# Thermal detectors: heat balance and fluctuation limit

A thermal detector turns absorbed power into a temperature change, and the random exchange of energy with its surroundings limits the smallest power it can register. This page derives the response and the limit twice, for a composite bolometer: an absorber plate with a Ge thermistor chip, held by wires at 4 K behind a cold filter.

## Model and conventions

- Absorber and chip share one temperature and have the total heat capacity $C$. The total thermal conductance to the surroundings, wires and radiation together, is $G$.
- Bath, enclosure and filter are at the temperature $T$. The filter stops all warm background, so what arrives from outside is the signal $P(t)$, a prescribed power without noise. A fraction $\eta$ of it is absorbed.
- The readout adds neither heat nor noise.
- $\delta T$ is the small deviation of the detector temperature from its steady value, $\omega=2\pi f$, and $k$ is the Boltzmann constant.
- Spectral densities are one-sided: $\langle x^2\rangle=\int_0^\infty S_x(f)\,df$.
- The noise-equivalent power is $\mathrm{NEP}=\sqrt{S_T}/R$, where $S_T$ is the spectral density of $\delta T$ and $R$ is the temperature amplitude per amplitude of incident power. Its unit is W/Hz$^{1/2}$.
- The specific detectivity is $D^*=\sqrt{A}/\mathrm{NEP}$ for a receiving area $A$.

The linear heat balance is

$$C\,\frac{d\,\delta T}{dt}+G\,\delta T=\eta P(t)+p(t),$$

where $p(t)$ is the random part of the power exchanged with the surroundings, with zero mean.

## The result

With $\tau=C/G$ and a signal of amplitude $P_0$,

$$|\delta T|=\frac{\eta P_0}{G\sqrt{1+\omega^2\tau^2}},\qquad \langle\delta T^2\rangle=\frac{kT^2}{C},\qquad \mathrm{NEP}=\frac{\sqrt{4kT^2G}}{\eta}.$$

For the radiative limit, take a flat face of area $A$ that exchanges heat by radiation alone, through one side, with a black enclosure filling the half-space in front of it. A fraction $\varepsilon$ of the face consists of black patches, large compared with the wavelengths involved, and the rest reflects perfectly. The signal is spread evenly over the face, so $\eta=\varepsilon$. With the detector at $T_d$ and the enclosure at $T_b$,

$$D^*=\sqrt{\frac{\varepsilon}{8k\sigma\,(T_d^5+T_b^5)}},$$

where $\sigma$ is the Stefan–Boltzmann constant. If $T_d\neq T_b$, a constant, noiseless heat input or extraction maintains the difference.

## Route A: equilibrium statistics and the frequency domain

**Response.** Set $p=0$ and $P=\mathrm{Re}\,(P_0e^{i\omega t})$. The steady solution $\delta T=\mathrm{Re}\,(\theta e^{i\omega t})$ obeys $(i\omega C+G)\,\theta=\eta P_0$, so

$$\theta=\frac{\eta P_0}{G(1+i\omega\tau)},\qquad R=\frac{|\theta|}{P_0}=\frac{\eta}{G\sqrt{1+\omega^2\tau^2}}.$$

**Variance.** Without a signal, the detector is a small system in weak contact with a bath at $T$, and its energy $E$ follows the canonical distribution. Let $Z=\sum_j e^{-bE_j}$ with $b=1/kT$. Then

$$\langle E\rangle=-\frac{\partial\ln Z}{\partial b},\qquad \langle\delta E^2\rangle=\frac{\partial^2\ln Z}{\partial b^2}=-\frac{\partial\langle E\rangle}{\partial b}=kT^2\,\frac{\partial\langle E\rangle}{\partial T}=kT^2C.$$

The temperature deviation is defined by $\delta T=\delta E/C$, which gives $\langle\delta T^2\rangle=kT^2/C$.

**Strength of the random power.** Let $p$ have a constant spectral density $S_p$. The heat balance filters it in the same way as it filters absorbed signal power:

$$S_T(f)=\frac{S_p}{G^2(1+\omega^2\tau^2)}.$$

Since $\int_0^\infty df/[1+(2\pi f\tau)^2]=1/(4\tau)$,

$$\langle\delta T^2\rangle=\frac{S_p}{4G^2\tau}=\frac{S_p}{4GC}.$$

Equating this to $kT^2/C$ fixes $S_p=4kT^2G$.

**NEP.** Division by the response cancels the frequency factor:

$$\mathrm{NEP}=\frac{\sqrt{S_T}}{R}=\frac{\sqrt{S_p}}{\eta}=\frac{\sqrt{4kT^2G}}{\eta}.$$

The response falls with frequency, but the NEP does not change, because signal and random power pass through the same thermal filter.

**Radiative limit.** The black patches emit $\varepsilon A\sigma T_d^4$, so $G=4\varepsilon A\sigma T_d^3$. At equal temperatures $T$ the random power therefore has the density

$$S_p=4kT^2\cdot4\varepsilon A\sigma T^3=16k\sigma\varepsilon AT^5.$$

It comes from two streams, one emitted and one absorbed. Black patches reflect nothing, so the streams have separate thermal sources and are independent. Both are black-body radiation through the same area and solid angle, so at equal temperature they contribute equally, $8k\sigma\varepsilon AT^5$ each. The noise of each stream depends on the temperature of its own source. At unequal temperatures, then,

$$S_p=8k\sigma\varepsilon A\,(T_d^5+T_b^5).$$

With $\eta=\varepsilon$, $D^*=\varepsilon\sqrt{A}/\sqrt{S_p}$ is the stated result.

## Route B: counting quanta and the time domain

This route does not use the canonical variance. It builds the noise from the energy quanta that cross the link, and the variance follows at the end.

**Response.** A unit of energy absorbed at time zero raises the temperature by $1/C$, and the rise then decays as $g(t)=e^{-t/\tau}/C$. Superposing the effects of all earlier signal power $P_0\cos\omega t$ gives

$$\delta T(t)=\eta P_0\int_0^\infty g(s)\cos\omega(t-s)\,ds=\frac{\eta P_0}{G}\,\frac{\cos\omega t+\omega\tau\sin\omega t}{1+\omega^2\tau^2}.$$

The numerator has amplitude $\sqrt{1+\omega^2\tau^2}$, so the amplitude of $\delta T$ is $\eta P_0/(G\sqrt{1+\omega^2\tau^2})$.

**One channel.** Let the link consist of wave channels, for phonons in the wires and photons in the radiation field, each passing its waves without reflection. On a length $L$ of a channel, waves travelling one way with group velocity $v$ have frequencies spaced by $v/L$, and they leave this length in a time $L/v$. An interval $d\nu$ therefore delivers $(d\nu\,L/v)/(L/v)=d\nu$ independent wave packets per unit time.

A packet from a source at $T$ carries $n$ quanta with probability $(1-q)q^n$, where $q=e^{-h\nu/kT}$. Its mean is $\bar n=1/(e^{h\nu/kT}-1)$ and its variance is $\bar n(\bar n+1)$.

**One stream.** With $M(\nu)$ channels open at frequency $\nu$, a source at $T$ sends the mean power

$$\Phi(T)=\int_0^\infty M(\nu)\,h\nu\,\bar n\,d\nu.$$

The variances of independent packets add. The energy variance delivered per unit time is

$$\Psi(T)=\int_0^\infty M(\nu)\,(h\nu)^2\,\bar n(\bar n+1)\,d\nu=kT^2\,\frac{d\Phi}{dT},$$

because $(h\nu)^2\bar n(\bar n+1)=kT^2\,\partial(h\nu\,\bar n)/\partial T$. Uncorrelated energy packets with variance $\Psi$ per unit time have the two-sided power density $\Psi$, and hence the one-sided density $2\Psi$.

**Both streams.** The detector loses $\Phi(T_d)-\Phi(T_b)$, so $G=\Phi'(T_d)$. The outgoing and incoming packets are independent, and

$$S_p=2\Psi(T_d)+2\Psi(T_b).$$

At equal temperatures this is $S_p=4kT^2G$. Random power with density $S_p$ enters the heat balance beside absorbed signal power with density $\eta^2\,\mathrm{NEP}^2$. Equal temperature noise requires the two to be equal, so $\mathrm{NEP}=\sqrt{4kT^2G}/\eta$.

**Variance.** Each random energy kick decays as $g(t)$, and the squares of independent kicks add:

$$\langle\delta T^2\rangle=\frac{S_p}{2}\int_0^\infty g^2\,dt=2kT^2G\cdot\frac{1}{2GC}=\frac{kT^2}{C}.$$

**Radiative limit.** A flat black area $\varepsilon A$ facing a half-space has $\varepsilon A\nu^2/c^2$ channels per unit of $\int\cos\vartheta\,d\Omega$ and per polarisation. This integral over the half-space is $\pi$, so $M=2\pi\varepsilon A\nu^2/c^2$. With $x=h\nu/kT$,

$$2\Psi(T)=\frac{4\pi\varepsilon A\,(kT)^5}{h^3c^2}\int_0^\infty\frac{x^4e^x}{(e^x-1)^2}\,dx.$$

The integral is $4\pi^4/15$, and $\sigma=2\pi^5k^4/(15h^3c^2)$, so $2\Psi(T)=8k\sigma\varepsilon AT^5$. Adding the streams at $T_d$ and $T_b$ and inserting $\eta=\varepsilon$ gives the stated $D^*$.

## Numbers for the bolometer

The Ge chip has a mass of 1 mg, and the atomic mass is 72.63 amu. Its lattice heat capacity is modelled by the Debye law for $T\ll\Theta$,

$$C_{\mathrm{Ge}}=\frac{12\pi^4}{5}\,Nk\left(\frac{T}{\Theta}\right)^3,$$

with $N$ atoms and the compiled Debye temperature $\Theta$ = 373 K (Råsander 2015, temperature not stated). The remaining parameters are assumed: a heat capacity of 2 × 10⁻⁸ J/K for everything other than the Ge lattice, a conductance $G$ = 10⁻⁵ W/K and an absorbed fraction $\eta$ = 0.5. The signal has an amplitude of 10⁻¹¹ W at 20 Hz.

| Quantity of the model | Value |
|---|---|
| $C_{\mathrm{Ge}}$ | 3.30 × 10⁻⁸ J/K |
| $C$ | 5.30 × 10⁻⁸ J/K |
| $\tau$ | 5.30 ms |
| Temperature amplitude | 4.16 × 10⁻⁷ K |
| $\sqrt{\langle\delta T^2\rangle}$ | 6.46 × 10⁻⁸ K |
| NEP | 1.88 × 10⁻¹³ W/Hz$^{1/2}$ |

For a fully black face ($\varepsilon=1$) with radiative coupling alone and $T_d=T_b$, the limit is $D^*$ = 1.81 × 10¹⁰ cm Hz$^{1/2}$/W at 300 K and 8.83 × 10¹⁴ cm Hz$^{1/2}$/W at 4 K. The length $hc/kT$ is 3.60 mm at 4 K, so the second value applies to a face much wider than that.

Cooling the enclosure while the detector stays at $T_d$ removes at most the term $T_b^5$. Starting from $T_b=T_d$, it therefore at most doubles the square of $D^*$.

Each curve levels off once the enclosure is much colder than the detector, so further cooling of the enclosure gains almost nothing. The curves give the radiative limit of $D^*$ against $T_b$ for detectors held at $T_d$ = 4 K, 77 K and 300 K, with $\varepsilon=1$ and a face much wider than the wavelengths involved. Where the enclosure is much warmer than the detectors, the curves merge, and a colder detector no longer helps.

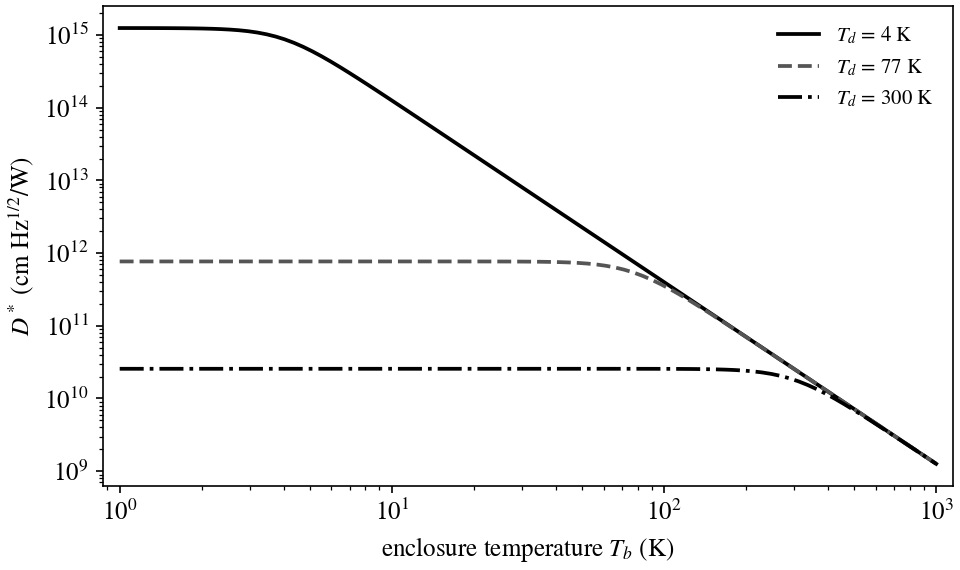

## What each route assumes

Both routes assume small deviations, a single detector temperature, constant $C$ and $G$ over those deviations, and a random power whose spectrum is flat over the thermal response.

**Route A** assumes thermal equilibrium and weak contact, so that the canonical distribution applies. It needs no picture of the carriers or of scattering in the wires. For unequal temperatures it adds the independence of the two black-body streams and the Stefan–Boltzmann law.

**Route B** assumes independent wave packets with Bose statistics, channels without reflection, and frequencies $f\ll kT/h$. It needs no equilibrium between detector and surroundings, since each stream carries the temperature of its own source. For the radiative limit it adds the count of channels, which requires a face and patches large compared with the wavelengths.